\section*{Elastic moduli of the Fermi gas from the stress-tensor moment equation}

A collisionless gas resists a rapid shear as well as a rapid compression. We derive its bulk modulus $K$ and shear modulus $\mu$ from the equation of motion of the kinetic stress tensor, and show that $K+4\mu/3$ fixes the plasmon dispersion of the random-phase approximation (RPA) to second order in the wave number. At each question marked \textbf{Predict}, write down an answer before reading on.

\subsection*{1. Premises and conventions}

We use SI units, sum over repeated Cartesian indices and write $\partial_i=\partial/\partial r_i$. Plane waves vary as $e^{i(qz-\omega t)}$ with $q>0$. A real frequency is read as $\omega+i0$, so that the perturbation grows from zero in the remote past.

\begin{itemize}
\item[(P1)] The carriers are fermions of charge $-e$ and energy $mv^2/2$, with an isotropic mass $m$. They occupy $g_v$ equivalent valleys, so the degeneracy with spin is $g=2g_v$. A rigid uniform background of constant relative permittivity $\epsilon$ neutralises them.
\item[(P2)] Their distribution $f(\mathbf r,\mathbf v,t)$, summed over spin and valleys, falls faster than any power of $v$ and obeys the Vlasov equation
\begin{equation}\label{vlasov}
\partial_t f+v_k\partial_k f+\frac{F_k}{m}\frac{\partial f}{\partial v_k}=0 .
\end{equation}
The force $\mathbf F(\mathbf r,t)$ is independent of velocity and is the sum of an applied force and the electrostatic (Hartree) force. Collisions, exchange, correlation and magnetic fields are left out.
\item[(P3)] The unperturbed gas is uniform and at rest, with density $n_0$ and a Fermi--Dirac distribution $f_0(v)$. The response is taken to first order in the perturbation. Brackets denote the average $\langle A\rangle=n_0^{-1}\int A f_0\,d^3v$.
\end{itemize}

A fourth premise, the closure, is stated in Section 3.

\subsection*{2. The hierarchy of moments}

Define the density and the flow velocity by
\begin{equation}
n=\int f\,d^3v,\qquad n u_i=\int v_i f\,d^3v .
\end{equation}
With $\mathbf w=\mathbf v-\mathbf u$, the velocity relative to the flow, the next two moments are
\begin{equation}
P_{ij}=m\int w_iw_j f\,d^3v,\qquad Q_{ijk}=m\int w_iw_jw_k f\,d^3v .
\end{equation}
The pressure tensor $P_{ij}$ is positive under compression; the stress in the sign convention of elasticity is $-P_{ij}$. The tensor $Q_{ijk}$ is the heat-flux tensor.

Multiply Eq.~\eqref{vlasov} by a polynomial $\phi(\mathbf v)$ and integrate over velocity. The force term is integrated by parts, and its surface term vanishes by (P2):
\begin{equation}\label{transfer}
\partial_t\!\int\phi f\,d^3v+\partial_k\!\int v_k\phi f\,d^3v=\frac{F_k}{m}\int\frac{\partial\phi}{\partial v_k}f\,d^3v .
\end{equation}
The choice $\phi=1$ gives the continuity equation,
\begin{equation}\label{cont}
\partial_t n+\partial_k(nu_k)=0 .
\end{equation}
For $\phi=mv_i$ we need $m\int v_iv_kf\,d^3v=mnu_iu_k+P_{ik}$, in which the cross terms have dropped because $\int w_if\,d^3v=0$. Equation~\eqref{transfer} becomes $\partial_t(mnu_i)+\partial_k(mnu_iu_k+P_{ik})=nF_i$. Subtracting $mu_i$ times Eq.~\eqref{cont} leaves
\begin{equation}\label{mom}
mn\,(\partial_t+u_k\partial_k)u_i=-\partial_kP_{ik}+nF_i .
\end{equation}

\begin{quote}
\textbf{Predict.} The next choice is $\phi=mv_iv_j$. Will the force appear in the resulting equation for $P_{ij}$?
\end{quote}

It will not: the force gives all carriers at one point the same acceleration, which leaves their relative velocities unchanged. To see the cancellation, insert $\mathbf v=\mathbf u+\mathbf w$ in the third moment. Equation~\eqref{transfer} then reads
\begin{equation}\label{raw}
\begin{split}
&\partial_t(mnu_iu_j+P_{ij})+\partial_k(mnu_iu_ju_k)\\
&\quad+\partial_k(u_iP_{jk}+u_jP_{ik}+u_kP_{ij}+Q_{ijk})=n(F_iu_j+F_ju_i).
\end{split}
\end{equation}
The flow part follows from Eqs.~\eqref{cont} and \eqref{mom} by the product rule:
\begin{equation}
\partial_t(mnu_iu_j)+\partial_k(mnu_iu_ju_k)=u_j(nF_i-\partial_kP_{ik})+u_i(nF_j-\partial_kP_{jk}).
\end{equation}
Subtract this from Eq.~\eqref{raw}. The force terms cancel, as do the terms $u_j\partial_kP_{ik}$ and $u_i\partial_kP_{jk}$, and we obtain the stress-tensor moment equation
\begin{equation}\label{stress}
\partial_tP_{ij}+\partial_k(u_kP_{ij})+P_{ik}\partial_ku_j+P_{jk}\partial_ku_i+\partial_kQ_{ijk}=0 .
\end{equation}
Each moment equation contains the divergence of the next moment, so a further premise is needed to close the set.

\subsection*{3. Closure and Hooke's law}

Since $f_0$ is isotropic, the unperturbed gas has $Q_{ijk}=0$ and $P_{ij}=P_0\delta_{ij}$, with
\begin{equation}\label{p0}
P_0=mn_0\langle v_z^2\rangle .
\end{equation}
We close the hierarchy at the second moment:
\begin{itemize}
\item[(P4)] The term $\partial_kQ_{ijk}$ is dropped from Eq.~\eqref{stress}.
\end{itemize}
Section 6 finds the order at which this changes the response. Write $P_{ij}=P_0\delta_{ij}+\delta P_{ij}$. Both $\mathbf u$ and $\delta P_{ij}$ are of first order and $P_0$ is uniform, so Eq.~\eqref{stress} becomes
\begin{equation}\label{closed}
\partial_t\,\delta P_{ij}=-P_0\left(\delta_{ij}\nabla\!\cdot\!\mathbf u+\partial_iu_j+\partial_ju_i\right).
\end{equation}

\begin{quote}
\textbf{Predict.} Take a flow along $x$ that varies with $z$. Does the density change? Does the stress? If it does, is it proportional to the rate of strain, as in a viscous fluid, or to the strain, as in a solid?
\end{quote}

This flow has no divergence, so the density stays at $n_0$. Yet $\partial_t\delta P_{xz}=-P_0\partial_zu_x$. The rate of strain sets the rate of change of the stress, so the stress itself follows the strain: the response is elastic.

To read off the moduli, introduce the displacement $\boldsymbol\xi$, the strain $\gamma_{ij}$ and the dilatation $\theta$:
\begin{equation}
\mathbf u=\partial_t\boldsymbol\xi,\qquad \gamma_{ij}=\tfrac12(\partial_i\xi_j+\partial_j\xi_i),\qquad \theta=\nabla\!\cdot\!\boldsymbol\xi .
\end{equation}
Integrating Eq.~\eqref{closed} and the linearised Eq.~\eqref{cont} in time, starting from the unperturbed state, gives
\begin{equation}\label{strain}
\delta P_{ij}=-P_0(\theta\,\delta_{ij}+2\gamma_{ij}),\qquad \delta n=-n_0\theta .
\end{equation}
The moduli of an isotropic medium are defined by Hooke's law, which separates the dilatation from the traceless part of the strain:
\begin{equation}\label{hooke}
-\delta P_{ij}=K\theta\,\delta_{ij}+2\mu\left(\gamma_{ij}-\tfrac13\theta\,\delta_{ij}\right).
\end{equation}
The coefficients of $\gamma_{ij}$ in Eqs.~\eqref{strain} and \eqref{hooke} give $\mu=P_0$, and those of $\theta\delta_{ij}$ give $K-2\mu/3=P_0$. Hence
\begin{equation}\label{moduli}
K=\tfrac53P_0,\qquad \mu=P_0,\qquad K+\tfrac43\mu=3P_0 .
\end{equation}
The statistics and the temperature enter through the single number $P_0$.

\subsection*{4. The degenerate and nondegenerate limits}

With chemical potential $\eta k_BT$, the equilibrium distribution is
\begin{equation}
f_0=g\left(\frac{m}{2\pi\hbar}\right)^3\frac{1}{\exp(mv^2/2k_BT-\eta)+1}.
\end{equation}
Substituting $x=mv^2/2k_BT$ in the integrals for $n_0$ and $P_0$ gives
\begin{equation}\label{fd}
n_0=N_c\,\mathcal F_{1/2}(\eta),\qquad P_0=N_ck_BT\,\mathcal F_{3/2}(\eta),
\end{equation}
where
\begin{equation}
N_c=g\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2},\qquad \mathcal F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{e^{x-\eta}+1}.
\end{equation}
In each limit we shall need $h(v_z)$, the distribution of one velocity component, normalised to one.

\begin{quote}
\textbf{Predict.} At $T=0$ the carriers fill a sphere of radius $v_F$. What is $\langle v_z^2\rangle$, and what are $K$ and $\mu$ in terms of $E_F=mv_F^2/2$?
\end{quote}

A slice of the sphere at height $v_z$ has area $\pi(v_F^2-v_z^2)$. Dividing by the volume $4\pi v_F^3/3$ gives, for $|v_z|<v_F$,
\begin{equation}\label{sphere}
h=\frac{3}{4v_F}\left(1-\frac{v_z^2}{v_F^2}\right),\qquad \langle v_z^2\rangle=\frac{v_F^2}{5},\qquad \langle v_z^4\rangle=\frac{3v_F^4}{35}.
\end{equation}
Equation~\eqref{p0} yields $P_0=\tfrac25n_0E_F$, and Eq.~\eqref{moduli} becomes
\begin{equation}\label{fermi}
\boxed{K=\tfrac23n_0E_F,\qquad \mu=\tfrac25n_0E_F,\qquad K+\tfrac43\mu=\tfrac35mn_0v_F^2 .}
\end{equation}
Because $n_0\propto v_F^3$, the pressure varies as $n_0^{5/3}$, and $n_0\,dP_0/dn_0=\tfrac53P_0=K$. The Thomas--Fermi closure, in which the pressure is a scalar function of the local density, $\delta P_{ij}=(dP_0/dn_0)\,\delta n\,\delta_{ij}$, is therefore Eq.~\eqref{hooke} with the same $K$ and with $\mu=0$.

In the nondegenerate limit $n_0\ll N_c$, both integrals in Eq.~\eqref{fd} tend to $e^\eta$ and $f_0$ becomes Maxwellian. With $v_t^2=k_BT/m$,
\begin{equation}\label{gauss}
h=\frac{e^{-v_z^2/2v_t^2}}{\sqrt{2\pi}\,v_t},\qquad \langle v_z^2\rangle=v_t^2,\qquad \langle v_z^4\rangle=3v_t^4 .
\end{equation}
Then $P_0=n_0k_BT$, and
\begin{equation}\label{maxwell}
K=\tfrac53n_0k_BT,\qquad \mu=n_0k_BT,\qquad K+\tfrac43\mu=3n_0k_BT .
\end{equation}

\subsection*{5. Longitudinal and transverse motion}

Insert Hooke's law in the linearised Eq.~\eqref{mom}. Using $2\partial_k\gamma_{ik}=\nabla^2\xi_i+\partial_i\theta$, we find
\begin{equation}
mn_0\,\partial_t^2\boldsymbol\xi=\left(K+\tfrac13\mu\right)\nabla\theta+\mu\nabla^2\boldsymbol\xi+n_0\mathbf F .
\end{equation}
For a longitudinal plane wave (L), with $\boldsymbol\xi$ and $\mathbf F$ along $z$, both elastic terms act, and their coefficients add to $K+4\mu/3$. For a transverse wave (T), with both along $x$, $\theta$ vanishes and $\mu$ acts alone. Thus
\begin{equation}\label{elastic}
\xi_{L,T}=-\frac{F}{m\,(\omega^2-c_{L,T}^2q^2)},
\end{equation}
with
\begin{equation}\label{speeds}
c_L^2=\frac{K+4\mu/3}{mn_0}=3\langle v_z^2\rangle,\qquad c_T^2=\frac{\mu}{mn_0}=\langle v_z^2\rangle .
\end{equation}
At $T=0$ these are $c_L^2=3v_F^2/5$ and $c_T^2=v_F^2/5$.

\begin{quote}
\textbf{Predict.} Switch off the applied force. Which of the two motions feels the Hartree force, and what is its frequency as $q\to0$?
\end{quote}

The transverse motion carries no charge density and so feels none. For the longitudinal motion, Gauss's law reads $\epsilon_0\epsilon\,\partial_zE_z=-e\,\delta n=en_0\partial_z\xi_L$. The field is $E_z=en_0\xi_L/\epsilon_0\epsilon$, and the force $-eE_z$ is
\begin{equation}\label{hartree}
F=-m\omega_p^2\xi_L,\qquad \omega_p^2=\frac{n_0e^2}{\epsilon_0\epsilon m}.
\end{equation}
Equations~\eqref{elastic} and \eqref{hartree} have a nonzero solution when $\omega^2=\omega_p^2+c_L^2q^2$. In the two limits,
\begin{equation}\label{plasmon}
\omega^2=\omega_p^2+\tfrac35v_F^2q^2\quad(T=0),\qquad \omega^2=\omega_p^2+\frac{3k_BT}{m}q^2\quad(n_0\ll N_c).
\end{equation}
The second is the Bohm--Gross relation. Setting $\mu=0$ would replace the coefficients by $v_F^2/3$ and $5k_BT/3m$, each $5/9$ of the full value. Shear supplies the other $4/9$ because a compression along one axis changes shape as well as volume: Eq.~\eqref{strain} gives $\delta P_{zz}=-3P_0\theta$ but $\delta P_{xx}=-P_0\theta$.

\subsection*{6. Testing the closure}

The linearised Vlasov equation can be solved without (P4). For a plane wave, Eq.~\eqref{vlasov} gives
\begin{equation}
\delta f=-\frac{i}{m}\,\frac{F_k\,\partial f_0/\partial v_k}{\omega-qv_z}.
\end{equation}
Form $n_0u_i=\int v_i\,\delta f\,d^3v$ and integrate by parts. For a force along $x$, the derivative of $v_x/(\omega-qv_z)$ with respect to $v_x$ is $1/(\omega-qv_z)$. For a force along $z$, the derivative of $v_z/(\omega-qv_z)$ with respect to $v_z$ is $\omega/(\omega-qv_z)^2$. With $\mathbf u=-i\omega\boldsymbol\xi$ and the phase velocity $s=\omega/q$,
\begin{equation}\label{kinetic}
\xi_{L,T}=-\frac{F\,G_{L,T}}{m\omega^2},\qquad G_L=\left\langle\frac{1}{(1-v_z/s)^2}\right\rangle,\qquad G_T=\left\langle\frac{1}{1-v_z/s}\right\rangle .
\end{equation}

\begin{quote}
\textbf{Predict.} Expand Eqs.~\eqref{elastic} and \eqref{kinetic} in powers of $1/s$. At which order do they first differ?
\end{quote}

Odd moments vanish, so
\begin{equation}\label{series}
G_L=1+\frac{3\langle v_z^2\rangle}{s^2}+\frac{5\langle v_z^4\rangle}{s^4}+\dots,\qquad G_T=1+\frac{\langle v_z^2\rangle}{s^2}+\frac{\langle v_z^4\rangle}{s^4}+\dots
\end{equation}
For the Fermi sphere these series converge when $s>v_F$; for the Maxwellian they are asymptotic series for large $s$. The elastic result, Eq.~\eqref{elastic}, corresponds to
\begin{equation}
G_{L,T}^{\mathrm{el}}=\frac{1}{1-c_{L,T}^2/s^2}=1+\frac{c_{L,T}^2}{s^2}+\frac{c_{L,T}^4}{s^4}+\dots
\end{equation}
By Eq.~\eqref{speeds} the $s^{-2}$ terms agree in both channels, which confirms $K+4\mu/3$ and $\mu$ separately. The first differences are $(5\langle v_z^4\rangle-9\langle v_z^2\rangle^2)/s^4$ and $(\langle v_z^4\rangle-\langle v_z^2\rangle^2)/s^4$. Under (P1)--(P3), the moduli therefore describe the response for $\omega^2\gg q^2\langle v_z^2\rangle$. The plasmon meets this condition at small $q$, since its frequency tends to $\omega_p$.

\begin{quote}
\textbf{Predict.} Equation~\eqref{elastic} has a transverse pole at $\omega=c_Tq$. Does the Vlasov response have it too?
\end{quote}

At that pole $s^2=\langle v_z^2\rangle$, outside the range just found. For the Fermi sphere, put $a=s/v_F$ and $x=v_z/v_F$, and write $1-x^2=(1-a^2)+(a^2-x^2)$:
\begin{equation}
G_T=\frac{3a}{4}\int_{-1}^{1}\frac{1-x^2}{a-x}\,dx=\frac{3a}{4}\left[2a+(1-a^2)\ln\frac{a+1}{a-1}\right].
\end{equation}
For $0<a<1$ the rule $\omega+i0$ turns the logarithm into $\ln[(1+a)/(1-a)]-i\pi$. At $a=1/\sqrt5$, $G_T$ is finite and has the imaginary part $-3\pi/(5\sqrt5)$, which comes from carriers moving with the wave, $v_z=s$. There is no pole. Thus $c_T^2=v_F^2/5$ measures the shear stiffness under fast driving, and the gas defined by (P1)--(P3) has no free transverse wave of speed $c_T$.

\subsection*{7. Comparison with the RPA}

In the RPA the plasmon satisfies $1=e^2\chi_0/(\epsilon_0\epsilon q^2)$. Here $\chi_0$ is the Lindhard function, the density response of independent carriers to a potential energy. With occupations $\nu_{\mathbf k}$ and energies $E_{\mathbf k}=\hbar^2k^2/2m$,
\begin{equation}
\chi_0=g\int\frac{d^3k}{(2\pi)^3}\,\frac{\nu_{\mathbf k}-\nu_{\mathbf k+\mathbf q}}{\hbar\omega-E_{\mathbf k+\mathbf q}+E_{\mathbf k}}.
\end{equation}
Shift $\mathbf k\to\mathbf k-\mathbf q$ in the second term, and set $\mathbf v=\hbar\mathbf k/m$ and $\omega_r=\hbar q^2/2m$. The two denominators become $\hbar(\omega-qv_z\mp\omega_r)$, and the terms combine to
\begin{equation}
\chi_0=\frac{n_0q^2}{m}\left\langle\frac{1}{(\omega-qv_z)^2-\omega_r^2}\right\rangle .
\end{equation}

\begin{quote}
\textbf{Predict.} Can the quantum recoil frequency $\omega_r$ alter the $q^2$ term of the dispersion?
\end{quote}

It cannot, because it enters as $\omega_r^2\propto q^4$. Expanding as in Eq.~\eqref{series}, the plasmon condition is
\begin{equation}
\omega^2=\omega_p^2\left[1+\frac{3\langle v_z^2\rangle q^2}{\omega^2}+\frac{5\langle v_z^4\rangle q^4}{\omega^4}+\frac{\omega_r^2}{\omega^2}+O(q^6)\right].
\end{equation}
A first iteration gives $\omega^2=\omega_p^2+3\langle v_z^2\rangle q^2$. Insert this in the second term of the bracket, put $\omega=\omega_p$ in the next two, and use Eq.~\eqref{speeds}:
\begin{equation}\label{rpa}
\omega^2=\omega_p^2+\frac{K+4\mu/3}{mn_0}\,q^2+\frac{5\langle v_z^4\rangle-9\langle v_z^2\rangle^2}{\omega_p^2}\,q^4+\omega_r^2+O(q^6).
\end{equation}
The elastic medium reproduces the RPA dispersion through order $q^2$ at any temperature. By Eqs.~\eqref{sphere} and \eqref{gauss}, the numerator of the $q^4$ term lost through (P4) is $12v_F^4/175$ for the Fermi sphere and $6v_t^4$ for the Maxwellian.

\subsection*{8. Illustration: nondegenerate electrons in silicon}

We model conduction electrons in silicon by (P1)--(P3), with an assumed isotropic mass $m=0.3\,m_e$ and an assumed number of valleys $g_v=6$. For the background we take the compiled static dielectric constant $\epsilon=11.7$ (Ioffe Institute). The results belong to this collisionless model. Let $T=300$ K, $n_0=10^{18}$ cm$^{-3}$ and $q=0.04$ nm$^{-1}$.

The filling is $n_0/N_c=0.0404$. Equation~\eqref{fd} then gives $\eta=-3.19$ and $P_0/n_0k_BT=1.007$. The Maxwellian pressure is within one percent of this, and we use the Maxwellian from here on. Equation~\eqref{maxwell} gives
\begin{equation}
K=6.90\ \mathrm{kPa},\qquad \mu=4.14\ \mathrm{kPa},\qquad K+\tfrac43\mu=12.4\ \mathrm{kPa}.
\end{equation}
It follows that $c_L=213$ km/s and $c_T=v_t=123$ km/s. The plasma energy is $\hbar\omega_p=19.8$ meV, the Debye length is $\lambda_D=v_t/\omega_p=4.09$ nm, and the expansion parameter is $q\lambda_D=0.164$.

For comparison we solve the Vlasov problem without closure. Equations~\eqref{hartree} and \eqref{kinetic} require $\omega^2=\omega_p^2G_L$. Define $J(s)=\int h(v)\,dv/(s-v)$, so that $G_L=-s^2J'$. An integration by parts with $h'=-vh/v_t^2$ gives $J'=(1-sJ)/v_t^2$, and $J(0)=-i\pi h(0)$ because $h$ is even. With $y=s/v_t$ and the integrating factor $e^{y^2/2}$,
\begin{equation}\label{gl}
G_L=y^2\left[y\,e^{-y^2/2}\int_0^ye^{x^2/2}\,dx-1\right]-i\sqrt{\frac{\pi}{2}}\,y^3e^{-y^2/2}.
\end{equation}
Since $\omega/\omega_p=y\,q\lambda_D$, the real part of the plasmon condition sets the square bracket equal to $(q\lambda_D)^2$. The root on the plasmon branch is $y=6.37$. There the imaginary part of $G_L$ has magnitude $5.0 \times 10^{-7}$, against a real part of $1.09$, and we take this real root as the Vlasov frequency.

\begin{quote}
\textbf{Predict.} By what factor does the shift $\omega-\omega_p$ fall if $\mu$ is set to zero? Does the Vlasov frequency lie above or below the Bohm--Gross value?
\end{quote}

To lowest order the shift is $c_L^2q^2/2\omega_p$, so the factor is close to $5/9$. The term $6v_t^4q^4/\omega_p^2$ in Eq.~\eqref{rpa} is positive, which puts the Vlasov frequency above the Bohm--Gross value.

\begin{center}
\begin{tabular}{lcc}
\hline
Description & $\hbar\omega$ (meV) & $\hbar(\omega-\omega_p)$ (meV)\\
\hline
Bulk modulus alone, $\mu=0$ & 20.26 & 0.437\\
Both moduli, Eq.~\eqref{plasmon} & 20.60 & 0.780\\
Vlasov, Eq.~\eqref{gl} & 20.65 & 0.826\\
\hline
\end{tabular}
\end{center}

The last two rows differ by 0.047 meV, of which the term $6v_t^4q^4/\omega_p^2$ accounts for 0.041 meV. The bulk modulus alone gives 53\% of the Vlasov shift. With the shear modulus $\mu=n_0k_BT$ included, the coefficient of $q^2$ becomes $3k_BT/m$ and the elastic medium gives 94\% of it.

The plot below follows the three shifts as functions of $q\lambda_D$ at $T=300$ K and $n_0=10^{18}$ cm$^{-3}$, with the tabulated case $q\lambda_D=0.164$ marked. The curve with both moduli merges with the Vlasov curve at small $q$ and falls below it as the $q^4$ term lost through (P4) grows. The bulk modulus alone gives only about $5/9$ of the elastic shift throughout, so it misses the Vlasov shift by that factor even at the longest wavelengths.

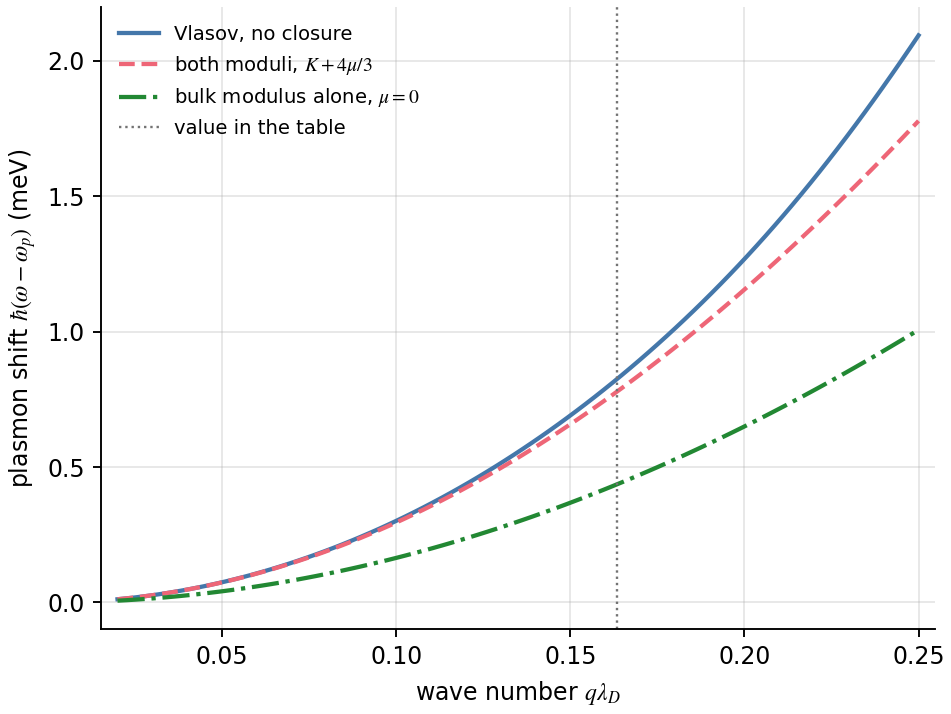

